Buffer capacity of a fluoride bath with bifluoride

An etch bath made from HF and NH₄F holds its pH because its fluoride can take up or release protons. The problems below turn that statement into a formula for the capacity β. At each line marked "Predict", cover what follows and write down your answer before reading on.

Symbols and premises

x = [HF], f = [F⁻], b = [HF₂⁻], h = [H⁺], w = [OH⁻], all in mol/L.

Two equilibria link the fluoride species:
HF ⇌ H⁺ + F⁻, with K₁ = h f / x
HF + F⁻ ⇌ HF₂⁻, with K₂ = b / (x f)

Water adds h w = Kw. The constants K₁, K₂ and Kw are written in concentrations and stay fixed, as do temperature and volume. With c° = 1 mol/L, pH = −log₁₀(h/c°) and pK₁ = −log₁₀(K₁/c°). No other fluoride species are present. Ammonium buffering is neglected: NH₄⁺ is a cation of fixed concentration a.

PROBLEM 1. Where is the fluoride?

The total fluoride concentration C is fixed. Express x, f and b through C, K₂ and the ratio q = K₁/h.

Predict: with what factor does b enter the fluoride count?

Solution. One HF₂⁻ ion contains two fluorine atoms, so the factor is 2:

C = x + f + 2b.

The first equilibrium gives f = q x. The second then gives b = K₂ x f = K₂ q x². Insert both:

2 K₂ q x² + (1 + q) x − C = 0.

The product of the two roots is negative, so there is one positive root. Written with the square root in the denominator, it is

x = 2C / [1 + q + √((1 + q)² + 8 K₂ q C)].

This form also covers K₂ = 0, where it becomes x = C/(1 + q). The pH enters through q alone, and q grows tenfold for each pH unit.

PROBLEM 2. What does a dose of strong base have to pay for?

Add a strong base whose cation carries one positive charge and does not react. Its concentration in the bath is n; a strong acid with a singly charged, unreactive anion counts as negative n. The buffer capacity is β = dn/dpH at fixed C and a. Separate the water part of β from the fluoride part.

Predict: with what factor does b enter the charge count?

Solution. HF₂⁻ carries a single charge, so this time the factor is 1. Electroneutrality reads

n + a + h = w + f + b,

and therefore

n = f + b + w − h − a.

Now differentiate with respect to pH. Since h = c° · 10^(−pH), dh/dpH = −(ln 10) h. Since w = Kw/h, dw/dpH = +(ln 10) w. The constant a drops out:

β = (ln 10)(h + w) + d(f + b)/dpH.

The last term is the fluoride part, called β_F from here on. Bifluoride counts twice in the mass balance and once in the charge balance, and both counts are needed to find β_F.

PROBLEM 3. How does each species respond to pH?

Find the slopes of x, f and b at fixed C.

Predict: when the pH rises, HF falls and F⁻ rises. Does HF₂⁻, which is built from both, rise or fall?

Solution. Use the variable t = (ln 10) · pH, for which dt = −d(ln h). Let u = d(ln x)/dt. The logarithms of the two equilibrium conditions give

ln f = ln K₁ + ln x − ln h, so d(ln f)/dt = u + 1,
ln b = ln K₂ + ln x + ln f, so d(ln b)/dt = 2u + 1.

(Each logarithm is taken of the numerical value in mol/L units.)

A slope equals the concentration times its logarithmic slope. The total is fixed, so the slopes in the mass balance add up to zero:

x u + f (u + 1) + 2b (2u + 1) = 0.

Collect the terms in u and define D = x + f + 4b:

u = −(f + 2b)/D.

The 4 in D is a product of two factors of 2: one from the two fluorine atoms in HF₂⁻, one from the square of x in b = K₂ q x². The three slopes are now

dx/dt = −x (f + 2b)/D
df/dt = f (u + 1) = f (x + 2b)/D
db/dt = b (2u + 1) = b (x − f)/D

The first is negative and the second positive, as stated in the prompt. The third answers the question: HF₂⁻ rises with pH while x > f and falls once f > x. Its concentration peaks at x = f. Because f/x = K₁/h, this is the point pH = pK₁.

PROBLEM 4. Assemble the capacity

Combine Problems 2 and 3 into a formula for β.

Predict: the result will contain products of two concentrations. Which pairs can appear?

Solution. Add the slopes of f and b:

d(f + b)/dt = [f (x + 2b) + b (x − f)]/D
= [x f + 2 f b + x b − f b]/D
= (x f + x b + f b)/D.

Every pair of different species appears once. One pH unit corresponds to ln 10 units of t, so

β = (ln 10) · [h + w + (x f + x b + f b)/(x + f + 4b)].

This is the strong-base capacity per pH unit at fixed total fluoride. Every term is positive, so added base raises the pH at every composition.

Two checks follow from the formula itself. For b = 0 the fluoride term becomes x f/(x + f), the expression for a simple acid–base pair. And exchanging x with f leaves the fluoride term unchanged. At fixed C and K₂, the composition at a distance above pK₁ is the one at the same distance below it with x and f exchanged. As a function of pH, β_F is therefore symmetric about pK₁.

PROBLEM 5. The point pH = pK₁

Evaluate β_F at pH = pK₁, and compare it with the same total fluoride without bifluoride formation (K₂ = 0).

Predict: does the formation of HF₂⁻ raise or lower the capacity at this point?

Solution. At pH = pK₁, h = K₁, hence q = 1 and f = x. The fluoride term simplifies:

(x² + 2 x b)/(2x + 4b) = x (x + 2b)/[2 (x + 2b)] = x/2.

So

β_F = (ln 10) · x/2.

The ion HF₂⁻ has vanished from the formula, but it still acts through x. The mass balance is now C = 2x + 2b, which gives x/2 = (C − 2b)/4 and

β_F = (ln 10)(C − 2b)/4.

Without bifluoride this would be (ln 10) C/4. Bifluoride formation lowers the capacity at pH = pK₁, and the loss is (ln 10) b/2.

For the value of x, set q = 1 in the root from Problem 1:

x = C / [1 + √(1 + 2 K₂ C)].

Predict: is the lost capacity gone, or has it moved to another pH?

Integrate β_F over the whole pH axis. Because β_F is the slope of f + b, the integral is the total change of f + b. For q → 0 the root gives x → C, while f = q x and b = K₂ q x² tend to 0. For q → ∞ it gives x → 0 and q x → C, so that f → C and b = K₂ x f → 0. Thus f + b runs from 0 to C, and

∫ β_F dpH = C,

whatever the value of K₂. The curves with and without bifluoride enclose equal areas. Since the first lies lower around pK₁, it must lie higher at some other pH. The capacity has moved.

Where has it gone? The plot shows β_F against the distance from pK₁ at C = 1 mol/L, once with an assumed K₂ = 4 L/mol and once with K₂ = 0. Bifluoride turns the peak at pK₁ into a lower, broader top, and its curve is the higher one from about 0.79 pH units outward on either side.

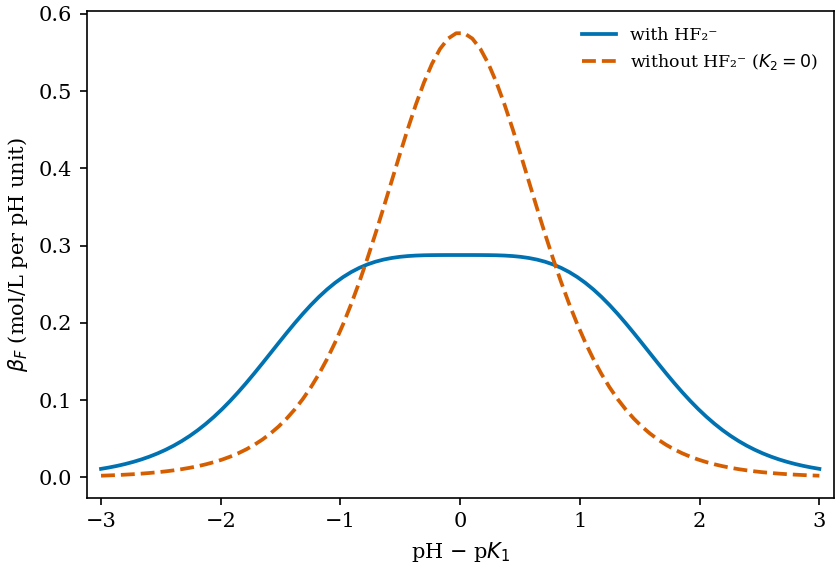

PROBLEM 6. A bath with 1 mol/L total fluoride at pH = pK₁

Take a model etch bath with C = 1 mol/L and the assumed constants K₁ = 0.001 mol/L, K₂ = 4 L/mol and Kw = 10⁻¹⁴ mol²/L². Find

(a) the composition and the mixing recipe,
(b) the capacity β,
(c) the pH shift when 0.02 mol/L of strong acid is added at constant volume.

Predict: will the bath contain more free F⁻ or more HF? And by what route will you get β, the full formula or the short one?

Solution.

(a) The condition pH = pK₁ makes HF and F⁻ equal. With the assumed K₁ the pH is 3.00. The formula of Problem 5 gives

x = f = 0.250 mol/L
b = K₂ x f = 0.250 mol/L
h = K₁ = 0.00100 mol/L
w = Kw/K₁ = 1.00 × 10⁻¹¹ mol/L

Count the fluoride: x + f + 2b = 1 mol/L, as required.

For the recipe, let the bath be mixed from HF and NH₄F alone, so that n = 0. Electroneutrality then fixes the ammonium:

a = f + b + w − h = 0.499 mol/L.

This is the concentration of NH₄F to weigh in. The rest of the fluoride, C − a = 0.501 mol/L, is supplied as HF.

(b) Since x = f, the short form applies:

β = (ln 10)(h + w + x/2) = 0.290 mol/L per pH unit.

The hydrogen ions contribute 0.79 % of this value. With K₂ = 0 and all else equal, the result would be

(ln 10)(h + w + C/4) = 0.578 mol/L per pH unit.

In this model, then, bifluoride formation reduces the capacity by a factor of 1.99.

(c) Strong acid is a negative dose of base, n = −0.02 mol/L.

Predict: what is the sign of the shift, and how do you get its size from β?

Acid lowers the pH. To first order in the dose,

ΔpH = n/β = −0.0689.

To test this, solve the full balance f + b + w − h = a + n for the new pH, with f and b taken from Problem 1. The solution is pH = 2.931, a shift of −0.0689. The first-order value agrees with it to within one per cent.

For the model bath at pH = pK₁, the answer is therefore β = 0.290 mol/L of strong base per pH unit.